Detailed balance and the fluctuation-dissipation form of S(Q,ω): a guided chain of problems

A probe that scatters from a warm crystal can give energy to a phonon or take energy from it. This guide derives the ratio of the two intensities, connects both to one response function, and applies the result to hydrogen vibrating in palladium hydride. At each "Predict" line, stop and write down an answer before reading on.

CONVENTIONS

The probe transfers momentum ħQ and energy ħω to the sample. Thus ω > 0 means energy loss by the probe, and ω < 0 means energy gain. The sample has energy eigenstates i, f with energies E_i, E_f. It is in thermal equilibrium at temperature T, so state i has probability p_i ∝ exp(−βE_i), with β = 1/(k_B T).

The scattering operator is A = Σ_j b_j exp(iQ·r_j) with real weights b_j. Replacing Q by −Q turns A into its adjoint A†. The scattering function, per unit energy, is

S(Q,ω) = Σ_i Σ_f p_i |⟨f|A|i⟩|² δ(ħω − E_f + E_i).

"Intensity" below means S itself: for neutrons, the factor k_f/k_i of the cross-section has been divided out.

PROBLEM 1. Reverse the scattering event

Express S(−Q,−ω) through S(Q,ω).

Predict: each transition i → f has a reverse f → i. Which differs between them, the squared matrix element or the starting population?

Solution. Reversing both arguments gives

S(−Q,−ω) = Σ_i Σ_f p_i |⟨f|A†|i⟩|² δ(−ħω − E_f + E_i).

Both labels are summed over, so exchange their names:

S(−Q,−ω) = Σ_i Σ_f p_f |⟨i|A†|f⟩|² δ(ħω − E_f + E_i).

Since ⟨i|A†|f⟩ is the complex conjugate of ⟨f|A|i⟩, the squared matrix elements agree. The populations differ. The delta function sets E_f = E_i + ħω, hence p_f = p_i exp(−βħω). This factor is common to all terms:

S(−Q,−ω) = exp(−βħω) S(Q,ω).

This is detailed balance. The derivation used thermal equilibrium and no harmonic approximation.

PROBLEM 2. Find what the sample absorbs

Let a weak field F couple to the sample through the energy −[F exp(−iωt) A + Hermitian conjugate]. Define χ(Q,ω) by the part of the response that follows the first term: δ⟨A†⟩ = χ F exp(−iωt). Find Im χ for ω ≠ 0.

Predict: the field drives transitions upwards and downwards. Will Im χ contain the sum of the two scattering functions or their difference?

Solution. The Kubo formula of linear response reads

χ(Q,ω) = (i/ħ) ∫₀^∞ dt exp(iωt − ηt/ħ) ⟨[A†(t), A(0)]⟩, with η → 0⁺.

Insert the energy eigenstates and integrate over t:

χ = Σ_i Σ_f p_i { |⟨f|A|i⟩|² / (E_f − E_i − ħω − iη) + |⟨f|A†|i⟩|² / (E_f − E_i + ħω + iη) }.

For a real energy z, Im[1/(z − iη)] = η/(z² + η²). This has area π and tends to πδ(z). The opposite sign of iη gives −πδ(z). The first term therefore contributes πS(Q,ω), and the second contributes −πS(−Q,−ω):

Im χ(Q,ω) = π [S(Q,ω) − S(−Q,−ω)].

It is the difference: Im χ measures net absorption.

PROBLEM 3. Join the two results

Write S(Q,ω) in terms of Im χ(Q,ω) alone, for ω ≠ 0.

Predict: Problem 1 fixes the ratio of two quantities and Problem 2 fixes their difference. Is that enough to find each one?

Solution. It is. Substituting detailed balance into the difference gives

Im χ(Q,ω) = π [1 − exp(−βħω)] S(Q,ω).

Define n(ω) = 1/[exp(βħω) − 1]. Then 1/[1 − exp(−βħω)] = n(ω) + 1, so

S(Q,ω) = [n(ω) + 1] Im χ(Q,ω)/π.

This is the fluctuation-dissipation form. For the gain side, multiply by exp(−βħω) and use exp(−βħω)[n(ω) + 1] = n(ω):

S(−Q,−ω) = n(ω) Im χ(Q,ω)/π.

One response function thus supplies both sides of the spectrum, and the thermal factors n + 1 and n distinguish them.

PROBLEM 4. Put in one harmonic mode

A nucleus of mass M vibrates harmonically about a fixed site R with angular frequency ω₀. Let u be its displacement along Q. Take A = exp(iQ·r) for this nucleus, with b = 1, and keep the term linear in u. Find the integrated intensities of the loss line at ħω₀ and the gain line at −ħω₀.

Predict: as T → 0, which line survives?

Solution. The linear term of A is iQu exp(iQ·R), whose phase drops out of the squared modulus. From level m, the displacement connects to the neighbouring levels:

|⟨m+1|u|m⟩|² = (m + 1) ħ/(2Mω₀),
|⟨m−1|u|m⟩|² = m ħ/(2Mω₀).

The thermal average of m is Σ_m m p_m = n(ω₀), abbreviated n. With the dimensionless strength

C = ħQ²/(2Mω₀) = (ħ²Q²/2M)/(ħω₀),

the integrated intensities are

loss: I_loss = C(n + 1)
gain: I_gain = Cn.

As T → 0, n → 0. The loss line survives with strength C, because a mode in its ground state can accept a quantum but has none to give.

Since C depends on Q², the lines at Q and −Q have equal strengths, and the two sides may be compared at the same Q:

I_loss/I_gain = (n + 1)/n = exp(ħω₀/k_B T).

The strength C has cancelled. For this harmonic mode in the linear approximation, the difference I_loss − I_gain = C does not depend on temperature.

PROBLEM 5. Hydrogen in palladium hydride

Consider a contact layer of palladium hydride, modelled as independent, identical, isotropic hydrogen oscillators on fixed sites. The optic-mode energy is an assumed ħω₀ = 60 meV at both temperatures. Take M = 1.008 amu and Q = 1 Å⁻¹. Find the line strengths per hydrogen nucleus at 10 K and 300 K, using the linear approximation of Problem 4.

Predict: on warming, which line changes by the larger factor?

Solution. First compare the quantum with the thermal energy:

ħω₀/(k_B T) = 69.6 at 10 K
ħω₀/(k_B T) = 2.32 at 300 K.

The occupation numbers follow:

n = 5.77 × 10⁻³¹ at 10 K
n = 0.109 at 300 K.

The strength is C = 0.0346, which gives

At 10 K:
  I_loss = 0.0346
  I_gain = 1.99 × 10⁻³²
  I_loss/I_gain = 1.73 × 10³⁰

At 300 K:
  I_loss = 0.0383
  I_gain = 0.00376
  I_loss/I_gain = 10.2

Warming raises the loss line by 10.9 percent, whereas it multiplies the gain line by 1.89 × 10²⁹. The gain line changes by the larger factor: it needs a quantum that is already present, while the loss line keeps the "1" in n + 1.

As a check, subtract gain from loss at each temperature. Both differences equal C, as Problem 4 requires.

The plot below shows both line strengths against temperature, with ħω₀ = 60 meV, M = 1.008 amu and Q = 1 Å⁻¹ held fixed. On cooling, the loss line levels off at C while the gain line dies out. On warming, the two curves rise together, and the vertical gap between them stays equal to C.

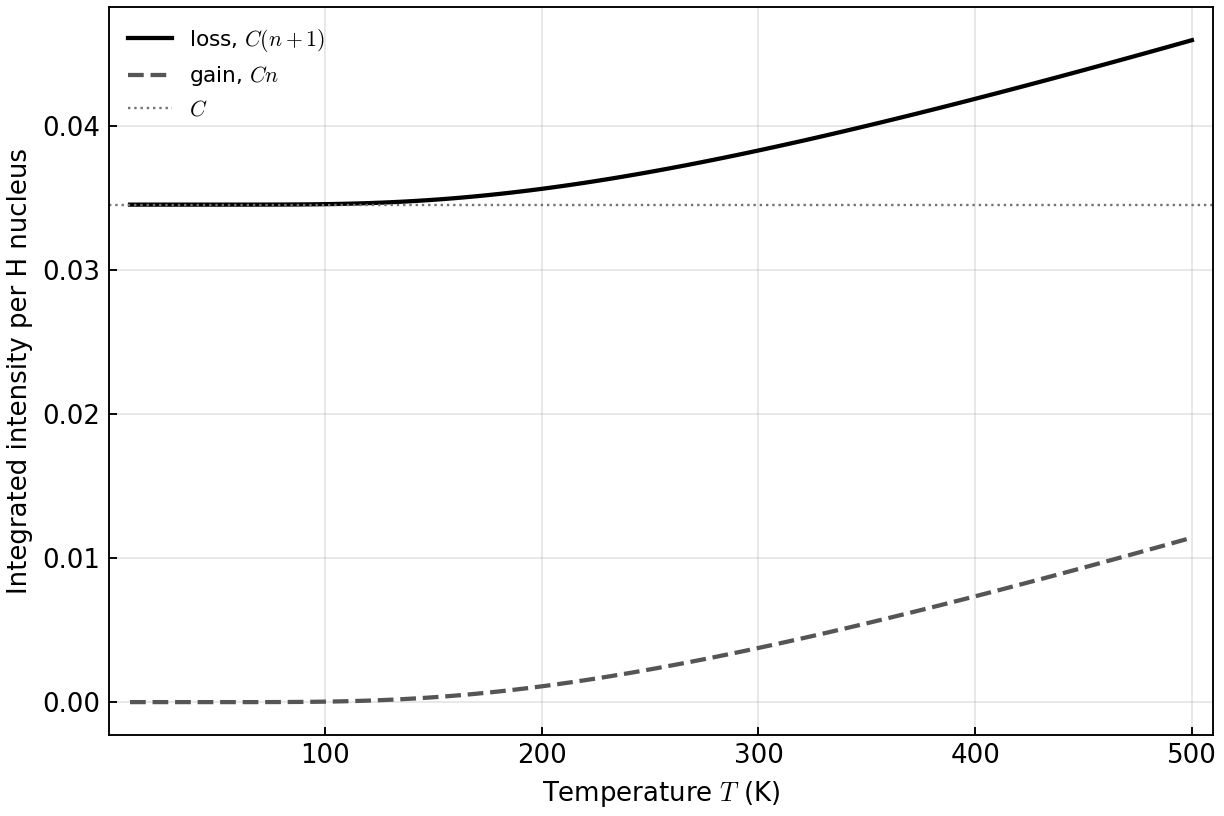

PROBLEM 6. Turn the asymmetry into a thermometer

For the same model layer, a made-up reading gives I_loss/I_gain = 12. Find the temperature.

Predict: this ratio is larger than the one found at 300 K. Is the layer warmer or colder than 300 K?

Solution. Take the logarithm of the ratio in Problem 4 and solve for T:

T = ħω₀/[k_B ln(I_loss/I_gain)] = 280 K.

The layer is colder, since a larger asymmetry means fewer quanta available for gain. The temperature found is proportional to the mode energy, so it inherits the assumed value of ħω₀. It does not depend on M, Q or the number of hydrogen nuclei, because these set the common strength of both lines and cancel in their ratio.